# Inverse fourth-power law of the heavy-boron etch stop

I want the boron dependence of the etch rate from a surface small enough to solve completely: one silicon atom with four near-surface electron orbitals. The claim to be tested is that, far above a critical boron concentration, the rate falls as the inverse fourth power of that concentration.

The setting is a model p++ Si(100) surface in 10 wt% KOH at 60 °C, with boron concentration $N_B$ = 10²⁰ cm$^{-3}$. All rate parameters below are assumed, so the numbers belong to the model.

## Premises

1. Every boron acceptor is ionised and the bands are flat up to the surface, so the hole density is $p=N_B$.
2. The atom has four conduction orbitals, each holding at most one electron. An empty orbital is filled from the hydroxide side with frequency $g$, which does not depend on boron.
3. A filled orbital is emptied by hole capture with frequency $bp$, where $b$ is constant. The orbitals fill and empty independently.
4. When all four orbitals are filled, the atom leaves with frequency $k$ and takes the four electrons with it. The atom beneath then starts with four empty orbitals.

I write $R$ for the removal frequency per surface atom. Each removal lowers the surface by the same average amount, so the etch speed is proportional to $R$. The dimensionless parameters are

$$x=\frac{bp}{g}=\frac{N_B}{N_0},\qquad N_0=\frac{g}{b},\qquad \kappa=\frac{k}{g}.$$

## Solving the single atom

Let $\tau_j$ be the mean time that an atom spends with $j$ filled orbitals during its life at the surface, and let $y_j=g\tau_j$. Each life starts at $j=0$ and ends at $j=4$. Upward crossings between $j$ and $j+1$ therefore exceed downward crossings by one per life:

$$(4-j)\,y_j-(j+1)\,x\,y_{j+1}=1,\qquad j=0,1,2,3,$$

and the single departure from the full state gives $\kappa y_4=1$. I solve from the top down:

$$y_4=\frac1\kappa,\qquad y_3=1+\frac{4x}{\kappa},\qquad y_2=\frac12+\frac{3x}{2}+\frac{6x^2}{\kappa},$$

$$y_1=\frac13+\frac x3+x^2+\frac{4x^3}{\kappa},\qquad
y_0=\frac14+\frac{x}{12}+\frac{x^2}{12}+\frac{x^3}{4}+\frac{x^4}{\kappa}.$$

The terms in $1/\kappa$ add up to $(1+x)^4/\kappa$. The others add up to

$$h(x)=\frac{3x^3+13x^2+23x+25}{12}.$$

The mean life is $(y_0+y_1+y_2+y_3+y_4)/g$, and $R$ is its inverse:

$$\boxed{R=\frac{k}{(1+x)^4+\kappa\,h(x)}}$$

This is the closed solution for any ratio of removal to filling frequency.

## Where the fourth power comes from

The denominator is a polynomial of degree four whose leading coefficient is 1, while $h$ has degree three. Hence, for every fixed $\kappa$,

$$R\;\to\;k\,x^{-4}=k\left(\frac{N_0}{N_B}\right)^4\qquad (N_B/N_0\to\infty),$$

in the sense that the ratio of the two sides tends to 1. Slow removal is not needed for this limit.

Consuming four electrons per atom is not sufficient for a fourth-order rate. If I switch off hole capture, $x=0$ and

$$R=\frac{k}{1+25\kappa/12}=\frac{gk}{g+25k/12}.$$

For $g\ll k$ this becomes $12g/25$, which is first order in the electron supply although each atom still takes four electrons. The electrons then wait for one another. With strong hole capture they do not wait, and removal requires four filled orbitals at the same moment. That coincidence supplies the fourth power.

## Slow removal and the smooth crossover

Now let $\kappa\to0$. Comparing coefficients of equal powers of $x$ gives $12h(x)\le25(1+x)^4$ for $x\ge0$. The second term in the denominator is therefore at most $25\kappa/12$ times the first, at every doping. In the limit

$$R=\frac{R_0}{(1+N_B/N_0)^4},\qquad R_0=k.$$

The same result follows from the occupation of one orbital. Filling and emptying balance when $g(1-\theta)=bp\,\theta$, so

$$\theta=\frac{1}{1+x},\qquad R=k\,\theta^4.$$

The low-doping plateau is the state with all orbitals nearly filled, and the steep branch is the state with all orbitals nearly empty.

The general crossover formula is

$$R=\frac{R_0}{\left[1+(N_B/N_0)^a\right]^{4/a}}.$$

The four independent orbitals realise $a=1$. Two more members of the family follow from a change of premises 2 and 3. I divide the four orbitals into $4/a$ groups of $a$ orbitals, with $a=2$ or $4$. Each group fills as a unit with frequency $g_a$ and empties as a unit by capturing $a$ holes, with frequency $b_ap^a$. With $N_0^a=g_a/b_a$, a group is full with probability $1/(1+x^a)$. All $4/a$ groups must be full, so slow removal gives the general formula with that $a$. In this model $a$ counts the electrons that are gained or lost together.

## Comparison with the general statement

The general argument has two steps. If the rate law is $R=Kn^4$ and the electron density obeys $n=C/p$, with $K$ and $C$ independent of doping, then $p=N_B$ gives

$$R=KC^4N_B^{-4}.$$

I can identify both constants in the model with independent orbitals and slow removal. Let $n_m$ be the density of the near-surface orbitals. Then $n=n_m\theta$ and $K=k/n_m^4$, so the first step holds at every doping. For the second step,

$$np=n_mN_0\,\frac{x}{1+x}\;\to\;n_mN_0=C\qquad(x\to\infty).$$

Thus $KC^4=kN_0^4$, the prefactor found from the atom itself. The product $np$ becomes constant far above $N_0$, and the inverse fourth power is the limiting law there.

The approach to the limit is measured by the local exponent

$$s=-\frac{d\ln R}{d\ln N_B}=\frac{4x^a}{1+x^a},$$

and by the ratio to the pure power law,

$$\frac{R}{R_0x^{-4}}=(1+x^{-a})^{-4/a}.$$

## Numbers for the p++ surface

I take an assumed $N_0$ = 2.5 × 10¹⁹ cm$^{-3}$ and an assumed plateau etch speed of 5 nm/s. Then $x$ = 4, and the pure power law would give $R/R_0$ = 0.00391. On the plateau, 600 s of etching removes 3000 nm. For slow removal the three solvable cases give:

| $a$ | $R/R_0$ | ratio to pure power law | local exponent $s$ | depth removed in the same time (nm) |
|---|---|---|---|---|
| 1 | 0.00160 | 0.410 | 3.20 | 4.80 |
| 2 | 0.00346 | 0.886 | 3.76 | 10.4 |
| 4 | 0.00389 | 0.996 | 3.98 | 11.7 |

The three rates lie below the pure power law and approach it as $a$ rises from 1 to 4. The case $a=1$ etches slowest because its crossover is the broadest: partial emptying already lowers the rate near $N_0$.

The plot below shows $R/R_0$ against $N_B$ for slow removal with $N_0$ = 2.5 × 10¹⁹ cm$^{-3}$ held fixed, together with the plateau and the pure power law as straight lines that meet at $N_0$. All three curves bend from the plateau towards the same inverse fourth power, and the bend is widest for $a=1$ and sharpest for $a=4$.

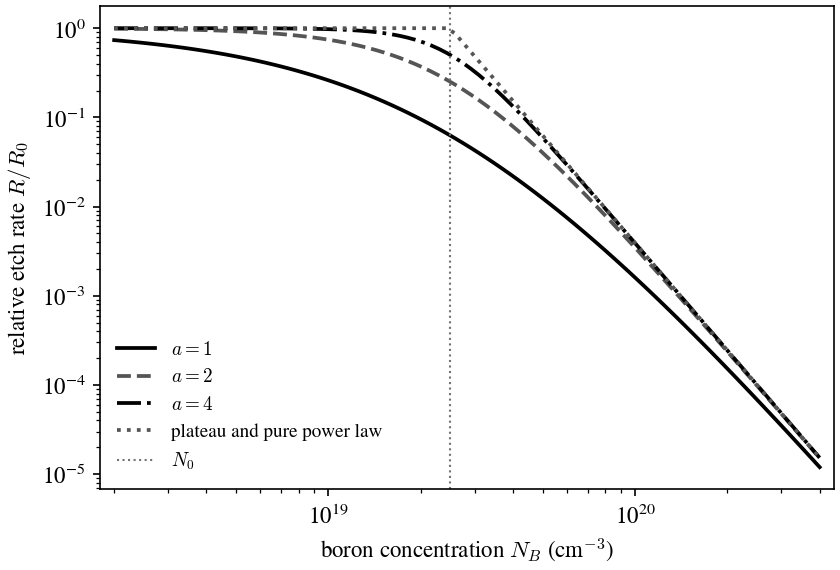

Doubling the boron concentration from this point divides the pure power law by 16. For $a=1$ the divisor is

$$\left(\frac{1+2x}{1+x}\right)^4,$$

which is 10.5. A fit of a straight line to a log-log plot over this interval would therefore return an exponent below 4, although the limiting exponent of the same model is 4.

To bring the local exponent to $4-\delta$ I need

$$\frac{N_B}{N_0}=\left(\frac{4-\delta}{\delta}\right)^{1/a}.$$

With $\delta$ = 0.1 this means $N_B$ = 9.75 × 10²⁰ cm$^{-3}$ for $a=1$, 1.56 × 10²⁰ cm$^{-3}$ for $a=2$ and 6.25 × 10¹⁹ cm$^{-3}$ for $a=4$.

### Removal that is not infinitely slow

For independent orbitals I can keep $\kappa$ finite. The plateau is then $R_0=k/(1+25\kappa/12)$, and

$$\frac{R}{R_0}=\frac{1+25\kappa/12}{(1+x)^4+\kappa h(x)}.$$

An assumed $\kappa$ = 0.1 gives $R/R_0$ = 0.00192, compared with 0.00160 for slow removal. The relative rate is higher because finite $\kappa$ lowers the plateau by a larger factor than it lowers the rate at this doping.

The plateau and the asymptote $kx^{-4}$, both extended as straight lines in a log-log plot, meet at

$$N_c=N_0\left(1+\frac{25\kappa}{12}\right)^{1/4},$$

which is 2.62 × 10¹⁹ cm$^{-3}$ here. This is the critical concentration to use when the limiting law is written as $R=R_0(N_c/N_B)^4$. For slow removal it reduces to $N_0$.

## Hole capture or equilibrium mass action?

There is a second route to $n\propto1/p$: equilibrium between electrons and holes. With classical statistics for both carriers and fixed bands, $np=n_i^2$, where $n_i$ is the intrinsic density. Then $C=n_i^2$ in the general argument. I check whether this route can carry the law at the present doping.

Let the valence band be parabolic with effective density of states $N_v$, and let $\eta=(E_v-\mu)/k_BT$, with valence-band edge $E_v$ and Fermi level $\mu$. I use the Fermi integrals

$$F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{t^j\,dt}{1+e^{t-\eta}},\qquad \frac{dF_{1/2}}{d\eta}=F_{-1/2}.$$

The holes obey $p=N_vF_{1/2}(\eta)$. The electrons are dilute, so $n=(n_i^2/N_v)e^{-\eta}$, where $n_i^2$ stands for its classical value $N_cN_v$ times the Boltzmann factor of the gap; in this product $N_c$ is the conduction-band density of states. It follows that

$$\frac{np}{n_i^2}=F_{1/2}(\eta)\,e^{-\eta},\qquad
-\frac{d\ln n}{d\ln p}=\frac{F_{1/2}(\eta)}{F_{-1/2}(\eta)}.$$

For $\eta\to-\infty$ both expressions tend to 1, and equilibrium with $R=Kn^4$ gives the inverse fourth power. With an assumed $N_v$ = 3 × 10¹⁹ cm$^{-3}$, the present doping requires $\eta$ = 2.33. Then $np/n_i^2$ = 0.324, and $R=Kn^4$ has the local exponent 8.33, steeper than 4.

Fixed bands and equilibrium therefore do not give the inverse fourth power at this doping in the model. A boron-independent electron supply balanced by hole capture at frequency $bp$ does give it in the limit $N_B\gg N_0$, because that balance uses the hole density itself and not the classical relation between density and Fermi level.